Dear colleague,

I take your sample to be a flat, homogeneous, isotropic and nonmagnetic half-space $z<0$ with vacuum above it. Its response is linear and local, with relative permittivity $\varepsilon(\omega)=\varepsilon'+i\varepsilon''$ and $\varepsilon''>0$. Units are SI, fields vary as $e^{-i\omega t}$, spectra are defined for $\omega>0$, and $k_0=\omega/c$. I leave out the zero-point energy, so a mode at temperature $T$ holds the mean energy

$$\Theta=\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1}.$$

A wave with wave vector $\mathbf q$ parallel to the surface varies with height as $e^{\pm\kappa z}$ in the vacuum and as $e^{\kappa_m z}$ in the solid, where

$$\kappa^2=q^2-k_0^2,\qquad \kappa_m^2=\kappa^2+w^2,\qquad w^2=(1-\varepsilon)k_0^2 .$$

The roots $\kappa_m$ and $w$ have positive real parts. Waves with $q>k_0$ are evanescent, with $\kappa>0$; waves with $q<k_0$ propagate, with $\kappa=-i\sqrt{k_0^2-q^2}$. The label s means that the electric field is perpendicular to the plane of incidence, and p that the magnetic field is.

## Problem 1. From fluctuations to a density of states

Let sample and radiation be in equilibrium at temperature $T$. Express the spectral energy density $u(z,\omega)$ through the fields of point dipoles, and evaluate it in empty space.

**Solution.** Define two tensors by the field $\mathbf E=G^E\mathbf P/\varepsilon_0$ of an electric dipole $\mathbf P$ and the field $\mathbf H=G^H\mathbf M$ of a magnetic dipole $\mathbf M$. The coupling energies are $-\mathbf P\cdot\mathbf E$ and $-\mu_0\mathbf M\cdot\mathbf H$, so the susceptibilities of the two fields are $G^E/\varepsilon_0$ and $G^H/\mu_0$.

By the fluctuation-dissipation theorem, a variable in equilibrium with linear susceptibility $\chi$ has the thermal variance $\int_0^\infty d\omega\,2\Theta\,\mathrm{Im}\chi/(\pi\omega)$. Applying this to the six field components in the energy density $\tfrac12\varepsilon_0\langle E^2\rangle+\tfrac12\mu_0\langle H^2\rangle$ gives

$$u(z,\omega)=\rho(z,\omega)\,\Theta,\qquad \rho=\frac{1}{\pi\omega}\,\mathrm{Im\,Tr}\,(G^E+G^H), \tag{1}$$

with source and field at the same point. This defines the local density of states $\rho$.

In empty space both tensors equal $(k_0^2+\nabla\nabla)g$, where $g=e^{ik_0R}/(4\pi R)$ and $R$ is the distance from the source. Since $\nabla^2g=-k_0^2g$ for $R>0$, each trace is $2k_0^2g$, whose imaginary part tends to $k_0^3/(2\pi)$ as $R\to0$. Hence $\rho$ takes the value $\rho_0=\omega^2/(\pi^2c^3)$, and (1) becomes Planck's law.

## Problem 2. What the surface adds

Find $\rho$ at height $z$, and separate its evanescent part by polarisation.

**Solution.** Let $\Phi$ be the field component perpendicular to the plane of incidence, electric for s and magnetic for p. Above the surface $\Phi=e^{\kappa z}+re^{-\kappa z}$, and below it $\Phi\propto e^{\kappa_mz}$. Maxwell's boundary conditions make $\Phi$ continuous, together with $\partial_z\Phi$ for s and $\varepsilon^{-1}\partial_z\Phi$ for p. For $j=s,p$ they give

$$r_j=\frac{1-\eta_j}{1+\eta_j},\qquad \eta_s=\frac{\kappa_m}{\kappa},\qquad \eta_p=\frac{\kappa_m}{\varepsilon\kappa}. \tag{2}$$

Weyl's expansion resolves the dipole field into such waves:

$$g=\int\frac{d^2q}{(2\pi)^2}\,\frac{e^{i\mathbf q\cdot\mathbf R_\parallel-\kappa|R_z|}}{2\kappa}.$$

On each wave the operator $k_0^2+\nabla\nabla$ acts as $k_0^2(\mathbf e_s\mathbf e_s+\mathbf e_p^\pm\mathbf e_p^\pm)$. Here $\mathbf e_s=\hat{\mathbf q}\times\hat{\mathbf z}$ and $\mathbf e_p^\pm=(q\hat{\mathbf z}\mp i\kappa\hat{\mathbf q})/k_0$, with the upper sign for the upward wave. A downward wave returns to the dipole as an upward one, multiplied by $r_je^{-2\kappa z}$. Because $\mathbf e_p^+\cdot\mathbf e_p^-=(q^2+\kappa^2)/k_0^2$, the reflected part has the trace

$$\mathrm{Tr}\,G^E_{\rm refl}=\int_0^\infty\frac{q\,dq}{4\pi\kappa}\left[k_0^2\,r_s+(q^2+\kappa^2)\,r_p\right]e^{-2\kappa z}. \tag{3}$$

The duality of electric and magnetic fields in vacuum gives the magnetic trace by exchanging $r_s$ and $r_p$. An evanescent s wave therefore holds $(q^2+\kappa^2)/k_0^2$ times as much magnetic as electric energy, and a p wave has the reverse proportion. For $\kappa\gg k_0$ the s part is thus magnetic and the p part electric.

In the sum of the two traces each $r_j$ has the weight $k_0^2+q^2+\kappa^2=2q^2$. With $q\,dq=\kappa\,d\kappa$, the evanescent waves contribute

$$\rho_j(z,\omega)=\frac{1}{2\pi^2\omega}\int_0^\infty d\kappa\,(\kappa^2+k_0^2)\,\mathrm{Im}\,r_j\;e^{-2\kappa z}. \tag{4}$$

Propagating waves on a passive sample have $|r_j|\le1$, and $\int_0^{k_0}q^3dq/|\kappa|=\tfrac23k_0^3$. Their reflection changes $\rho$ by at most $\tfrac23\rho_0$, so $\rho$ differs from $\rho_s+\rho_p$ by at most $\tfrac53\rho_0$ at any height.

## Problem 3. The limit of small height

Find the leading terms of $\rho_p$ and $\rho_s$ as $z\to0$ at fixed frequency, and compare them.

**Solution.** The exponential in (4) admits wave numbers up to about $1/z$. For $\kappa$ much larger than $k_0$, $|w|$ and $k_0/|\varepsilon+1|^{1/2}$ we have $\kappa_m\simeq\kappa+w^2/(2\kappa)$, and the leading terms of (2) are

$$r_p\simeq\beta\equiv\frac{\varepsilon-1}{\varepsilon+1},\qquad r_s\simeq\frac{(\varepsilon-1)k_0^2}{4\kappa^2}. \tag{5}$$

The remaining integrals are $\int_0^\infty\kappa^2e^{-2\kappa z}d\kappa=1/(4z^3)$ and $\int_0^\infty e^{-2\kappa z}d\kappa=1/(2z)$. They give

$$\boxed{\;\rho_p\simeq\frac{1}{8\pi^2\omega z^3}\,\mathrm{Im}\frac{\varepsilon-1}{\varepsilon+1},\qquad \rho_s\simeq\frac{\varepsilon''k_0^2}{16\pi^2\omega z}\;} \tag{6}$$

The expansion requires $z\ll1/|w|$, $k_0z\ll1$ and $k_0z\ll|\varepsilon+1|^{1/2}$. Since $\mathrm{Im}\beta=2\varepsilon''/|\varepsilon+1|^2$, the two terms have the ratio

$$\frac{\rho_s}{\rho_p}\simeq\left(\frac{z}{z_*}\right)^2,\qquad z_*=\frac{2}{k_0|\varepsilon+1|}. \tag{7}$$

The full density $\rho$ tends to the $1/z^3$ term as $z\to0$, but that term dominates over the magnetic one for $z\ll z_*$, a condition distinct from $k_0z\ll1$. For $|\varepsilon|\gg1$ the lengths are ordered as $z_*\ll1/|w|\ll1/k_0$, because $|w|\simeq k_0|\varepsilon|^{1/2}$. In the range $z_*\ll z\ll1/|w|$ the magnetic term is then the larger of the two in (6).

## Problem 4. The surface resonance

Show that $\rho_p$ in (6) has a line at $\varepsilon'=-1$. For a weakly damped Drude metal, decide when this line makes the thermal spectrum of that term quasi-monochromatic.

**Solution.** In $\mathrm{Im}\beta=2\varepsilon''/[(\varepsilon'+1)^2+\varepsilon''^2]$, linearise $\varepsilon'$ about the frequency at which it equals $-1$, and take $\varepsilon''$ to be small and constant there. The result is a Lorentzian of full width $2\varepsilon''/|d\varepsilon'/d\omega|$.

A Drude metal with plasma frequency $\Omega$ and damping rate $\gamma\ll\Omega$ has

$$\varepsilon=1-\frac{\Omega^2}{\omega(\omega+i\gamma)},\qquad \beta=\frac{\omega_0^2}{\omega_0^2-\omega^2-i\gamma\omega},\qquad \omega_0=\frac{\Omega}{\sqrt2}. \tag{8}$$

Here $\varepsilon'=-1$ at $\omega^2=\omega_0^2-\gamma^2$, so the line lies next to $\omega_0$ and has the width $\gamma$. The Kramers–Kronig relation fixes its weight for any $\gamma$:

$$\int_0^\infty\frac{d\omega}{\omega}\,\mathrm{Im}\beta=\frac\pi2\,\beta(0)=\frac\pi2 .$$

Write $U_j=\int_0^\infty\rho_j\Theta\,d\omega$ for the energy per volume in polarisation $j$. As $\gamma\to0$ at fixed temperature, the whole weight collects at $\omega_0$, and the line holds

$$U_p^{\rm line}=\frac{\Theta(\omega_0)}{16\pi z^3}. \tag{9}$$

At finite $\gamma$ the line has a low-frequency wing, $\mathrm{Im}\beta\simeq2\gamma\omega/\Omega^2$ for $\omega\ll\omega_0$. When $k_BT\ll\hbar\omega_0$, the integral $\int_0^\infty\Theta\,d\omega=\pi^2(k_BT)^2/(6\hbar)$ gives this wing the energy

$$U_p^{\rm wing}=\frac{\gamma\,(k_BT)^2}{24\,\hbar\,\Omega^2z^3}. \tag{10}$$

The spectrum of the $1/z^3$ term in (6) is quasi-monochromatic when the line holds much more energy than the wing, as it does for $\gamma\to0$ at fixed $T$. Cooling at fixed $\gamma$ empties the line as $e^{-\hbar\omega_0/k_BT}$ and the wing as $T^2$, so at low enough temperature the wing prevails.

## Problem 5. Heat flow across a gap

Place a second, identical half-space at $z>d$. Each body is in internal equilibrium, and their thermal currents are independent. Find the evanescent part of the conductance $h$, the heat flux per unit temperature difference in the limit of a small difference.

**Solution.** A flat surface conserves $\mathbf q$, and radiation arriving from afar has $q<k_0$. The evanescent energy (4) is therefore produced by the sample's own currents, at the sample's own temperature.

Write the electric field of an emitted s wave as $A_0e^{-\kappa z}$, where $|A_0|^2$ is the mean square per interval $d\omega$ and per interval $\kappa\,d\kappa/(2\pi)$. Its electric and magnetic energy densities add up to $\varepsilon_0(q^2/k_0^2)|A_0|^2e^{-2\kappa z}$. Comparison with (4), multiplied by $\Theta$, fixes the source strength:

$$\varepsilon_0|A_0|^2=\frac{\Theta\,k_0^2\,\mathrm{Im}\,r}{\pi\omega\kappa}.$$

With the second body in place, the field in the gap is $\Phi=A\,(e^{-\kappa z}+re^{-2\kappa d}e^{\kappa z})$. The lower surface reflects the second term, so $A=A_0+r^2e^{-2\kappa d}A$. The Poynting flux is

$$\frac{\mathrm{Im}(\Phi^*\partial_z\Phi)}{\mu_0\omega}=\frac{2\kappa\,\mathrm{Im}\,r\;e^{-2\kappa d}}{\mu_0\omega}\,|A|^2=\frac{\Theta}{2\pi}\,\tau ,$$

where $k_0^2=\varepsilon_0\mu_0\omega^2$ and (2) give the transmission

$$\tau=\frac{4(\mathrm{Im}\,r)^2e^{-2\kappa d}}{|1-r^2e^{-2\kappa d}|^2}=\frac{4(\mathrm{Im}\,\eta)^2}{|(1+\eta^2)\sinh\kappa d+2\eta\cosh\kappa d|^2}. \tag{11}$$

For p waves the same steps hold with the magnetic field as $\Phi$ and with $\varepsilon_0$ and $\mu_0$ exchanged. Subtracting the flux emitted by the upper body leaves $h=h_s+h_p$, with

$$h_j=\int_0^\infty\frac{d\omega}{2\pi}\,\frac{\partial\Theta}{\partial T}\,N_j,\qquad N_j=\int_0^\infty\frac{\kappa\,d\kappa}{2\pi}\,\tau_j . \tag{12}$$

Between black bodies every propagating wave has unit transmission, which gives $N_0=k_0^2/(4\pi)$ for each polarisation. The corresponding conductance is $4\sigma T^3$, with $\sigma$ the Stefan–Boltzmann constant, and by Kirchhoff's law it bounds what propagating waves add to $h$.

## Problem 6. The laws for narrow gaps

Find $N_p$ and $N_s$ as $d\to0$. Then find $N_p$ for $|\varepsilon|\gg1$ at gaps too wide for the first limit.

**Solution.** For p waves put $r_p=\beta$ and $x=2\kappa d$. The first form of (11) can be rewritten with

$$\frac{e^{-x}}{|1-\beta^2e^{-x}|^2}=\frac{1}{\mathrm{Im}(\beta^2)}\,\mathrm{Im}\frac{\beta^2e^{-x}}{1-\beta^2e^{-x}}.$$

The dilogarithm is $\mathrm{Li}_2(X)=\int_0^\infty x\,Xe^{-x}dx/(1-Xe^{-x})$, so

$$N_p\simeq\frac{(\mathrm{Im}\beta)^2}{2\pi d^2}\,\frac{\mathrm{Im}\,\mathrm{Li}_2(\beta^2)}{\mathrm{Im}(\beta^2)}, \tag{13}$$

which is read as a limit where $\mathrm{Im}(\beta^2)=0$. The gap enters as a prefactor. Hence $h_p\propto1/d^2$ when (13) holds at the frequencies that carry the heat.

For s waves put $d=0$ in the second form of (11):

$$\tau_s=\frac{(\mathrm{Im}\,\kappa_m)^2}{|\kappa_m|^2}=\frac12\left[1-\frac{v}{\sqrt{v^2+(\mathrm{Im}\,w^2)^2}}\right],\qquad v=\kappa^2+\mathrm{Re}\,w^2 .$$

The measure in (12) becomes $dv/(4\pi)$, and integration from $v=\mathrm{Re}\,w^2$ to infinity gives

$$N_s\simeq\frac{|w^2|-\mathrm{Re}\,w^2}{8\pi}. \tag{14}$$

This integral draws on wave numbers up to about $|w|$, so the s transfer reaches a plateau for $d\ll1/|w|$.

Now let $|\varepsilon|\gg1$. At small $\kappa d$ we have $1-\beta^2e^{-2\kappa d}\simeq4/\varepsilon+2\kappa d$, which brings in wave numbers near $2/(|\varepsilon|d)$. The replacement of $r_p$ by $\beta$ needs these to be much larger than $|w|$, so (13) requires

$$d\ll d_0=\frac{2}{|\varepsilon w|}.$$

For $d\gg d_0$ we use $\kappa\ll|w|$ instead, where $\eta_p\simeq\zeta/\kappa$ with $\zeta=w/\varepsilon$. If also $\kappa d\ll1$ and $|\zeta|d\ll1$, then (11) reduces to

$$\tau_p\simeq\frac{4(\mathrm{Im}\,\zeta)^2}{|\kappa^2d+2\zeta|^2}.$$

Integration over the variable $\kappa^2d$ gives an arctangent, and with $\arg\zeta$ taken between $-\pi$ and $\pi$ the result is

$$N_p\simeq\frac{|\mathrm{Im}\,\zeta|\,|\arg\zeta|}{2\pi d}. \tag{15}$$

The wave numbers that contribute have $\kappa^2$ of order $2|\zeta|/d$, so the conditions used amount to $d_0\ll d\ll1/|\zeta|$. In this range the p transfer falls as $1/d$.

## Problem 7. The energy above your gold surface

Represent the gold by a Drude half-space with the assumed parameters $\hbar\Omega$ = 9 eV and $\hbar\gamma$ = 0.05 eV; all numbers below belong to this local model. At $T$ = 300 K, find which polarisation holds the near-field energy.

**Solution.** With $L=c/\Omega$ = 21.9 nm, equation (8) gives

$$w^2=\frac{1}{L^2}\,\frac{\omega}{\omega+i\gamma},\qquad \varepsilon''k_0^2=\frac{\gamma\omega}{L^2(\omega^2+\gamma^2)}.$$

Since $|w|\le1/L$, the condition $z\ll L$ secures $z\ll1/|w|$ at every frequency. It also places $z$ far below the thermal length $\hbar c/k_BT$ = 7630 nm.

Up to $\hbar\omega$ = 10 $k_BT$ the model has $|\varepsilon+1|>1$, so there $k_0z\ll1$ implies $k_0z\ll|\varepsilon+1|^{1/2}$. The resonance lies at $\hbar\omega_0$ = 6.36 eV, which is 246 times $k_BT$. The electric energy is therefore that of the wing: integrating $\rho_p\Theta$ from (6) with the full $\beta$, line included, changes (10) by the fraction 1.3 × 10⁻⁴.

The magnetic spectrum from (6) is proportional to $\Theta/(\omega^2+\gamma^2)$, which falls monotonically and has no line. Binet's formula for the digamma function $\psi$ reads

$$b(y)\equiv\ln y-\frac1{2y}-\psi(y)=2\int_0^\infty\frac{x\,dx}{(x^2+4\pi^2y^2)(e^x-1)}.$$

With $x=\hbar\omega/k_BT$ and $y=\hbar\gamma/(2\pi k_BT)$ it gives

$$U_s\simeq\frac{\hbar\gamma\,b(y)}{32\pi^2L^2z}. \tag{16}$$

Dividing by (10), we obtain

$$\frac{U_s}{U_p}\simeq\left(\frac{z}{z_c}\right)^2,\qquad z_c=\frac{2\pi L}{\sqrt{3b(y)}}\,\frac{k_BT}{\hbar\Omega}. \tag{17}$$

The model has $y$ = 0.308, $b$ = 0.606 and $z_c$ = 0.293 nm, so its energy is predominantly magnetic for $z_c\ll z\ll L$. At $z$ = 1 nm the leading terms (16) and (10) are $U_s$ = 32.0 J/m³ and $U_p$ = 2.75 J/m³. Both exceed the black-body density $4\sigma T^4/c$ = 6.13 × 10⁻⁶ J/m³.

For greater heights I integrate (4) numerically with the full coefficients (2), at $\hbar\omega$ = 2 $k_BT$. At this frequency $z_*$ = 0.350 nm, $1/|w|$ = 25.9 nm, and the vacuum wavelength is 2.40 × 10⁴ nm.

| $z$ (nm) | $\rho_s/\rho_0$ | $\rho_p/\rho_0$ | $\rho_s$ divided by its limit (6) | $\rho_p$ divided by its limit (6) |
|---|---|---|---|---|
| 1 | 3.27 × 10⁶ | 4.44 × 10⁵ | 0.906 | 1.00 |
| 10 | 1.69 × 10⁵ | 451 | 0.468 | 1.02 |
| 100 | 796 | 1.07 | 0.0220 | 2.40 |

All three heights are below a hundredth of the wavelength, and at each of them the s part is the larger. At 10 nm the sum $\rho_s+\rho_p$ is 382 times the $1/z^3$ term of (6). By (3), the electric share of the s part follows from inserting $k_0^2/(2q^2)$ in the integral (4). At 100 nm this share is 3.7 × 10⁻⁴, so the s energy remains magnetic there.

The plot below shows the two limits (6) against height at $\hbar\omega$ = 2 $k_BT$ and $T$ = 300 K, with the tabulated values of the full integral (4) as points. The limits cross at $z_*$ = 0.350 nm, above which the magnetic term is the larger. At 100 nm, beyond $1/|w|$, the full $\rho_s$ has fallen far below its $1/z$ limit, yet it still lies well above $\rho_p$.

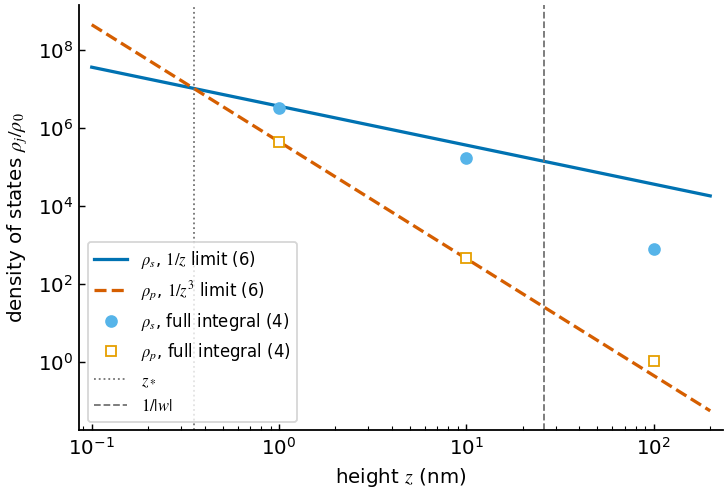

## Problem 8. The heat flow between two such surfaces

For two half-spaces of the same model metal at 300 K, find the conductance of each polarisation across a narrow gap.

**Solution.** Put $f=\omega/\sqrt{\omega^2+\gamma^2}$, so that $|w^2|=f/L^2$ and $\mathrm{Re}\,w^2=f^2/L^2$. For $d\ll L$, equations (12) and (14) give the plateau

$$h_s\simeq\frac{1}{16\pi^2L^2}\int_0^\infty d\omega\,\frac{\partial\Theta}{\partial T}\,f(1-f). \tag{18}$$

Its value is 3790 W/(m² K), or 619 times the black-body conductance of 6.12 W/(m² K).

For the p waves we must choose between (13) and (15). Where $|\varepsilon|\gg1$, both $d_0\simeq2k_0^2/|w|^3$ and $|\zeta|\simeq k_0^2/|w|$ grow with frequency. At $\hbar\omega$ = 10 $k_BT$ they have reached $d_0$ = 0.0372 nm and $1/|\zeta|$ = 2.63 × 10⁴ nm. Up to this frequency, gaps from 1 nm to 100 nm thus lie in the range of (15), and

$$h_p\simeq\frac{1}{4\pi^2d}\int_0^\infty d\omega\,\frac{\partial\Theta}{\partial T}\,|\mathrm{Im}\,\zeta|\,|\arg\zeta| . \tag{19}$$

Those frequencies supply 99.0 percent of the integral. The result is $h_pd$ = 9.59 × 10⁻⁸ W/(m K). At $d$ = 1 nm this gives $h_p$ = 95.9 W/(m² K), and the plateau (18) is 39.5 times larger.

Numerical integration of the full transmission (11) at $\hbar\omega$ = 2 $k_BT$ extends the comparison to gaps beyond $L$:

| $d$ (nm) | $N_s/N_0$ | $N_p/N_0$ | $N_s$ divided by (14) | $N_p$ divided by (15) |
|---|---|---|---|---|
| 1 | 2740 | 54.3 | 0.896 | 1.02 |
| 10 | 1320 | 5.35 | 0.430 | 1.00 |
| 100 | 37.2 | 0.535 | 0.0121 | 1.00 |

The p transfer follows the $1/d$ law (15) at all three gaps, while the $1/d^2$ law (13) would need $d\ll d_0$ = 0.00237 nm at this frequency. The s transfer drops below its plateau as the gap widens, yet at each of the three gaps it exceeds the p transfer more than tenfold. In this model of your gold surfaces, the magnetic s waves thus hold most of the near-field energy and carry most of the evanescent heat at the tabulated frequency and distances.

With best regards